# The first-order double cone at a conical intersection

## 1. Premises

- **P1.** The nuclei are clamped. Their geometry is given by $f\ge 2$ dimensionless internal coordinates $\mathbf R$, measured from a reference geometry $\mathbf R=0$. Lengths and angles of vectors refer to the Euclidean product in these coordinates. We write $R=|\mathbf R|$ and $\nabla=\partial/\partial\mathbf R$.
- **P2.** The electronic Hamiltonian, nuclear repulsion included, is a real symmetric matrix $H(\mathbf R)$ in a finite orthonormal basis that does not depend on $\mathbf R$. Its elements are smooth functions of $\mathbf R$.
- **P3.** $H(0)$ has a twofold eigenvalue $E_0$ with real orthonormal eigenvectors $|1\rangle$ and $|2\rangle$. All other eigenvalues lie at least $\Delta>0$ away from $E_0$.

With these fixed vectors put $H_{ij}(\mathbf R)=\langle i|H(\mathbf R)|j\rangle$. Define, at $\mathbf R=0$,

$$\mathbf s=\tfrac12\nabla(H_{11}+H_{22}),\qquad \mathbf g=\tfrac12\nabla(H_{22}-H_{11}),\qquad \mathbf h=\langle1|\nabla H|2\rangle. \tag{1}$$

These are the mean gradient, the gradient-difference vector (with the factor $\tfrac12$ included) and the coupling vector. All three have the dimension of energy.

- **P4.** The vectors $\mathbf g$ and $\mathbf h$ are linearly independent.

Sections 2 and 3 use P1–P3. The later sections use P4 as well.

## 2. Reduction to two states

By Weyl's inequality, each eigenvalue moves by at most the operator norm $\|H(\mathbf R)-H(0)\|$. Take a ball around $\mathbf R=0$ in which this norm is below $\Delta/4$. In the complex energy plane, the circle $C$ of radius $\Delta/2$ around $E_0$ then encloses two eigenvalues, $E_-\le E_+$, and passes through none. The projector on their eigenspace is

$$P(\mathbf R)=\frac{1}{2\pi i}\oint_C\frac{dz}{z-H(\mathbf R)}.$$

It is real, because $H$ has real eigenvectors. It is smooth in $\mathbf R$, also where $E_+=E_-$, because the resolvent is smooth on $C$.

The overlap matrix $M_{ij}=\langle i|P|j\rangle$ is the unit matrix at $\mathbf R=0$. It therefore stays positive definite in a possibly smaller closed ball, to which we now restrict $\mathbf R$. Symmetric orthonormalisation gives

$$|\phi_j(\mathbf R)\rangle=\sum_{i=1}^{2}P|i\rangle\,(M^{-1/2})_{ij}.$$

The two vectors $\phi_j$ are real, smooth and orthonormal, and $|\phi_j(0)\rangle=|j\rangle$. They span the range of $P$, which $H$ maps into itself. Hence the smooth $2\times2$ matrix

$$W_{ij}(\mathbf R)=\langle\phi_i|H|\phi_j\rangle$$

has the eigenvalues $E_\pm$. No expansion has been made so far.

Differentiate $W_{ij}$ at the origin and use $H(0)|j\rangle=E_0|j\rangle$:

$$\nabla W_{ij}=\langle i|\nabla H|j\rangle+E_0\big(\langle\nabla\phi_i|j\rangle+\langle i|\nabla\phi_j\rangle\big).$$

The bracket is $\nabla\langle\phi_i|\phi_j\rangle$, which vanishes by orthonormality. Taylor's theorem then gives

$$W_{ij}=E_0\delta_{ij}+\langle i|\nabla H|j\rangle\cdot\mathbf R+O(R^2). \tag{2}$$

This is first-order degenerate perturbation theory. The states outside the pair contribute nothing to the linear term.

## 3. The two energy sheets

Write the real symmetric matrix $W$ as

$$W=\begin{pmatrix}S-G&K\\K&S+G\end{pmatrix},$$

with $S=\tfrac12(W_{11}+W_{22})$, $G=\tfrac12(W_{22}-W_{11})$ and $K=W_{12}$. Its secular equation is $(S-E)^2-G^2-K^2=0$, so

$$E_\pm=S\pm D,\qquad D=\sqrt{G^2+K^2}. \tag{3}$$

Introduce two linear functions of $\mathbf R$ and their polar form, with $\rho\ge0$:

$$x=\mathbf g\cdot\mathbf R=\rho\cos\theta,\qquad y=\mathbf h\cdot\mathbf R=\rho\sin\theta.$$

Equations (1) and (2) give

$$S=E_0+\mathbf s\cdot\mathbf R+O(R^2),\qquad G=x+O(R^2),\qquad K=y+O(R^2). \tag{4}$$

The square root in (3) is not differentiable at $G=K=0$, so we bound it instead of expanding it. $D$ and $\rho$ are the lengths of the plane vectors $(G,K)$ and $(x,y)$. By the triangle inequality,

$$|D-\rho|\le\sqrt{(G-x)^2+(K-y)^2}=O(R^2).$$

Inserting this in (3) gives the result:

$$\boxed{E_\pm=E_0+\mathbf s\cdot\mathbf R\pm\sqrt{(\mathbf g\cdot\mathbf R)^2+(\mathbf h\cdot\mathbf R)^2}+O(R^2)} \tag{5}$$

Within the ball of Section 2, the remainder is bounded by a constant times $R^2$, with one constant for all directions.

## 4. Branching plane and seam

By P4, $\mathbf g$ and $\mathbf h$ span a plane, called the **branching plane**. Split any displacement as $\mathbf R=\mathbf R_\parallel+\mathbf R_\perp$, in and perpendicular to this plane. The part $\mathbf R_\perp$ drops out of $x$ and $y$. With $\mathbf R_\parallel=a\,\mathbf g+b\,\mathbf h$,

$$\begin{pmatrix}x\\y\end{pmatrix}=\Gamma\begin{pmatrix}a\\b\end{pmatrix},\qquad \Gamma=\begin{pmatrix}g^2&\mathbf g\cdot\mathbf h\\ \mathbf g\cdot\mathbf h&h^2\end{pmatrix},$$

where $g=|\mathbf g|$ and $h=|\mathbf h|$. The Gram matrix $\Gamma$ of two independent vectors is invertible. Therefore $\rho=0$ is equivalent to $\mathbf R_\parallel=0$.

Along a ray $\mathbf R=t\,\mathbf e$, with $\mathbf e$ a unit vector and $t>0$, equation (5) gives the gap

$$E_+-E_-=2t\sqrt{(\mathbf g\cdot\mathbf e)^2+(\mathbf h\cdot\mathbf e)^2}+O(t^2). \tag{6}$$

The degeneracy is thus lifted linearly if and only if $\mathbf e$ has a component in the branching plane. In the $f-2$ perpendicular dimensions the gap is $O(t^2)$.

By (3), degeneracy requires the two conditions $G=0$ and $K=0$. Their gradients at the origin are $\mathbf g$ and $\mathbf h$, which are independent. By the implicit function theorem, the solutions near the origin form a smooth manifold of dimension $f-2$, the **seam**. Its tangent space at the origin is the orthogonal complement of the branching plane.

On the seam both energies equal $S$, whose gradient along the seam at the origin is $\mathbf s_\perp$. The origin is therefore a stationary point of the seam energy if and only if $\mathbf s$ lies in the branching plane.

## 5. Freedom of the degenerate basis

P3 fixes $|1\rangle$ and $|2\rangle$ up to a real orthogonal transformation. A sign change of one vector reverses $\mathbf h$ and leaves (5) unchanged. For a rotation, put

$$|1'\rangle=\cos\beta\,|1\rangle-\sin\beta\,|2\rangle,\qquad |2'\rangle=\sin\beta\,|1\rangle+\cos\beta\,|2\rangle.$$

Insert these in (1) and use the double-angle formulas:

$$\mathbf s'=\mathbf s,\qquad \mathbf g'=\mathbf g\cos2\beta+\mathbf h\sin2\beta,\qquad \mathbf h'=\mathbf h\cos2\beta-\mathbf g\sin2\beta. \tag{7}$$

The individual vectors $\mathbf g$ and $\mathbf h$ depend on the basis. Their span does not. Neither does $\rho$, since $(x,y)$ is rotated: its polar angle becomes $\chi=\theta-2\beta$.

Use this freedom to make the two vectors orthogonal. From (7),

$$\mathbf g'\cdot\mathbf h'=\mathbf g\cdot\mathbf h\,\cos4\beta-\tfrac12(g^2-h^2)\sin4\beta.$$

This vanishes for

$$\tan4\beta=\frac{2\,\mathbf g\cdot\mathbf h}{g^2-h^2}. \tag{8}$$

Take $4\beta$ as the polar angle of the point $(g^2-h^2,\;2\,\mathbf g\cdot\mathbf h)$, which makes $|\mathbf g'|\ge|\mathbf h'|$. If both entries vanish, any $\beta$ serves.

The transformation (7) acts on $\Gamma$ as an orthogonal similarity, and the new Gram matrix is diagonal. So the squares of $A=|\mathbf g'|$ and $B=|\mathbf h'|$ are the eigenvalues of $\Gamma$:

$$A^2,\;B^2=\tfrac12(g^2+h^2)\pm\sqrt{\tfrac14(g^2-h^2)^2+(\mathbf g\cdot\mathbf h)^2}. \tag{9}$$

By P4, $A\ge B>0$.

## 6. Shape of the cone

Let $X$ and $Y$ be Cartesian coordinates along $\mathbf g'/A$ and $\mathbf h'/B$. Let $s_X$ and $s_Y$ be the components of $\mathbf s$ along these axes. In the branching plane, and to first order, (5) becomes

$$(E-E_0-s_XX-s_YY)^2=A^2X^2+B^2Y^2.$$

This equation is homogeneous of second degree in $X$, $Y$ and $E-E_0$. It describes an elliptic **double cone** with apex at $(0,0,E_0)$. The curves of constant gap are ellipses with axis ratio $A/B$, elongated along $Y$.

The vector $\mathbf s$ tilts the cone without changing the first-order gap. Substitute $AX=\rho\cos\chi$ and $BY=\rho\sin\chi$:

$$E_\pm-E_0=\rho\,[\sigma\cos(\chi-\chi_0)\pm1],\qquad \sigma=\sqrt{\frac{s_X^2}{A^2}+\frac{s_Y^2}{B^2}}. \tag{10}$$

Here $\chi_0$ is the polar angle of $(s_X/A,\;s_Y/B)$. The cosine runs from $-1$ to $1$, so $\sigma=1$ separates two cases.

- For $\sigma<1$ the cone is **peaked**. From the apex, the upper sheet rises and the lower sheet falls in every direction of the branching plane.
- For $\sigma>1$ the cone is **sloped**. Both sheets fall below $E_0$ in the sector $\cos(\chi-\chi_0)<-1/\sigma$, and both rise in the opposite sector.

## 7. Derivative coupling

Off the seam, let $\psi_\pm$ be real normalised eigenvectors belonging to $E_\pm$, the adiabatic states. Define their derivative coupling as $\mathbf d=\langle\psi_-|\nabla\psi_+\rangle$.

Differentiate $H\psi_+=E_+\psi_+$ and project on $\psi_-$. Orthogonality removes the term in $\nabla E_+$ and leaves $\langle\psi_-|\nabla H|\psi_+\rangle+E_-\mathbf d=E_+\mathbf d$. Hence

$$\mathbf d=\frac{\langle\psi_-|\nabla H|\psi_+\rangle}{E_+-E_-}. \tag{11}$$

The numerator is a coupling vector formed with the adiabatic states at $\mathbf R$. To relate it to the fixed vectors (1), write $G=D\cos\Theta$ and $K=D\sin\Theta$. Substitution in $W$ confirms the eigenvectors

$$\psi_-=\cos\tfrac\Theta2\,\phi_1-\sin\tfrac\Theta2\,\phi_2,\qquad \psi_+=\sin\tfrac\Theta2\,\phi_1+\cos\tfrac\Theta2\,\phi_2. \tag{12}$$

Real orthonormal vectors obey $\langle\phi_i|\nabla\phi_j\rangle=-\langle\phi_j|\nabla\phi_i\rangle$. Differentiating (12) therefore gives

$$\mathbf d=\tfrac12\nabla\Theta+\langle\phi_1|\nabla\phi_2\rangle,\qquad \nabla\Theta=\frac{G\nabla K-K\nabla G}{D^2}.$$

The term $\langle\phi_1|\nabla\phi_2\rangle$ is bounded, because the $\phi_j$ are smooth. Take a ray $\mathbf R=t\,\mathbf e$ with $\mathbf e_\parallel\ne0$, so that $\rho$ is proportional to $t$. By (4), the numerator of $\nabla\Theta$ is $x\mathbf h-y\mathbf g+O(t^2)$ and its denominator is $\rho^2+O(t^3)$. Thus

$$\boxed{\mathbf d=\frac{x\,\mathbf h-y\,\mathbf g}{2\rho^2}+O(1)=\frac{\mathbf h\cos\theta-\mathbf g\sin\theta}{2\rho}+O(1)} \tag{13}$$

The denominator $2\rho$ is the first-order gap. The last numerator is $\mathbf h'$ of (7) with $2\beta=\theta$, that is, the coupling vector in the basis that the adiabatic states approach along the ray. On rays with $\theta=0$ the singular term reduces to $\mathbf h/(2\rho)$.

The singular term lies in the branching plane and diverges as $1/t$. It is perpendicular to the displacement, since $(x\mathbf h-y\mathbf g)\cdot\mathbf R=xy-yx=0$.

Now follow the circle $X=r\cos\eta$, $Y=r\sin\eta$ in the branching plane. The singular term is $\tfrac12\nabla\theta=\tfrac12\nabla\chi$, and $\chi$ advances by $2\pi$ in one turn. Therefore

$$\oint\mathbf d\cdot d\mathbf R=\int_0^{2\pi}\frac{AB\,d\eta}{2(A^2\cos^2\eta+B^2\sin^2\eta)}+O(r)=\pi+O(r).$$

On this circle $\rho\ge Br$, while $(G,K)$ differs from $(x,y)$ by $O(r^2)$. For small $r$ the angle $\Theta$ consequently advances by $2\pi$ as well. The $\phi_j$ are single-valued, so by (12) both adiabatic states change sign in one turn.

## 8. Illustration: a model of twisted-pyramidalised ethylene

Take C₂H₄ with one CH₂ group twisted about the C–C bond and pyramidalised. Assume that $S_0$ and $S_1$ cross at this reference geometry and that P1–P4 hold. Six atoms give $f=3\cdot6-6=12$, so the seam has dimension 10.

The model keeps three displacements and freezes the other nine: the twist $R_1$ and the pyramidalisation $R_2$, both in radians, and the C–C stretch $R_3$, in ångström. In this space the seam is a curve. A third state is included, so that the remainder in (5) is not zero:

$$H=E_0\mathbb 1+\begin{pmatrix}(\mathbf s-\mathbf g)\cdot\mathbf R&\mathbf h\cdot\mathbf R&\kappa R_2\\ \mathbf h\cdot\mathbf R&(\mathbf s+\mathbf g)\cdot\mathbf R&\kappa R_3\\ \kappa R_2&\kappa R_3&\Delta\end{pmatrix}.$$

All parameters are assumed, and the results are those of the model:

- $\mathbf g$ = (0.4, 1.2, −0.8) eV
- $\mathbf h$ = (1.0, 0.2, 0.2) eV
- $\mathbf s$ = (0.2, −0.4, 0.2) eV
- $\kappa$ = 1.0 eV and $\Delta$ = 3.0 eV

**Cone.** Equation (8) gives $\beta$ = 9.90°. Equation (9) gives $A$ = 1.55 eV and $B$ = 0.952 eV, an axis ratio of 1.63. The tilt components are $s_X$ = −0.304 eV and $s_Y$ = 0.357 eV. By (10), $\sigma$ = 0.423, so the cone is peaked.

**Seam.** Its unit tangent is $\mathbf n=\mathbf g\times\mathbf h/|\mathbf g\times\mathbf h|$ = (0.270, −0.595, −0.757). The slope along it is $\mathbf s\cdot\mathbf n$ = 0.141 eV. The reference geometry is therefore not a stationary point of the seam energy.

**Pure pyramidalisation.** On the ray $\mathbf R=(0,t,0)$, equation (6) gives a gap slope of 2.43 eV per radian. The singular term of (13) is (0.378, 0, 0.135)$/t$. Its largest component lies along the twist.

The table compares these first-order results with the two lowest eigenstates of the $3\times3$ matrix, for which $\mathbf d$ is evaluated from (11). The last column refers to the ray $\mathbf R=t\,\mathbf n$; the others refer to pure pyramidalisation.

| $t$ | $2\rho$ (meV) | $E_+-E_--2\rho$ (meV) | $\lvert\mathbf d\rvert$, singular term of (13) | $\lvert\mathbf d\rvert$ from (11) | Gap along $\mathbf n$ (meV) |
|---|---|---|---|---|---|
| 0.1 | 243 | 3.12 | 4.02 | 3.93 | 3.10 |
| 0.01 | 24.3 | 0.0327 | 40.18 | 40.08 | 0.0309 |
| 0.001 | 2.43 | 3.29 × 10⁻⁴ | 401.79 | 401.69 | 3.09 × 10⁻⁴ |

Each tenfold reduction of $t$ lowers the first-order gap tenfold and its remainder about a hundredfold, in agreement with (5). The coupling grows as $1/t$, while its two values differ by less than 1 in every row, in agreement with (13). Along $\mathbf n$ the gap is positive and falls about a hundredfold per row: this straight line touches the seam at the origin and opens the $S_0$–$S_1$ gap at second order.

The pyramidalisation $R_2$ is varied through the intersection in the figure, at $R_1=R_3=0$, and the two lowest eigenvalues of the $3\times3$ matrix are compared with the first-order cone (5). The cone is tilted by the mean slope of −0.4 eV per radian but remains peaked: on both sides of the apex the upper sheet rises and the lower sheet falls. The third state causes a downward shift that starts at second order and is seen mainly in $E_+$ for $R_2<0$ and in $E_-$ for $R_2>0$.

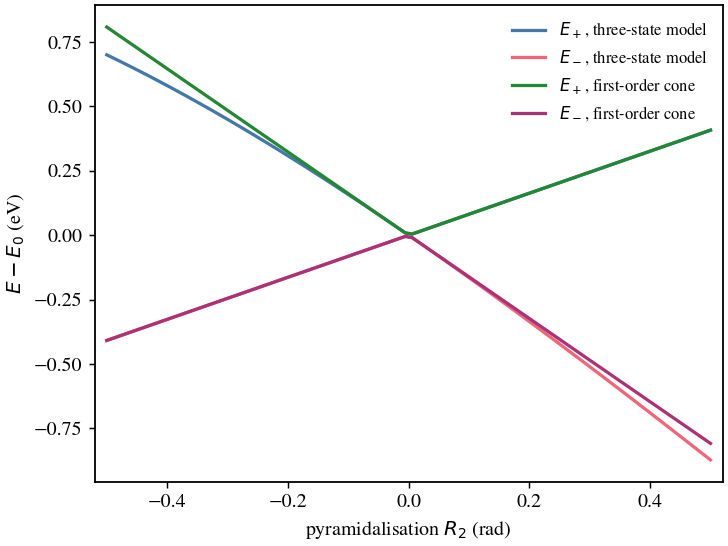

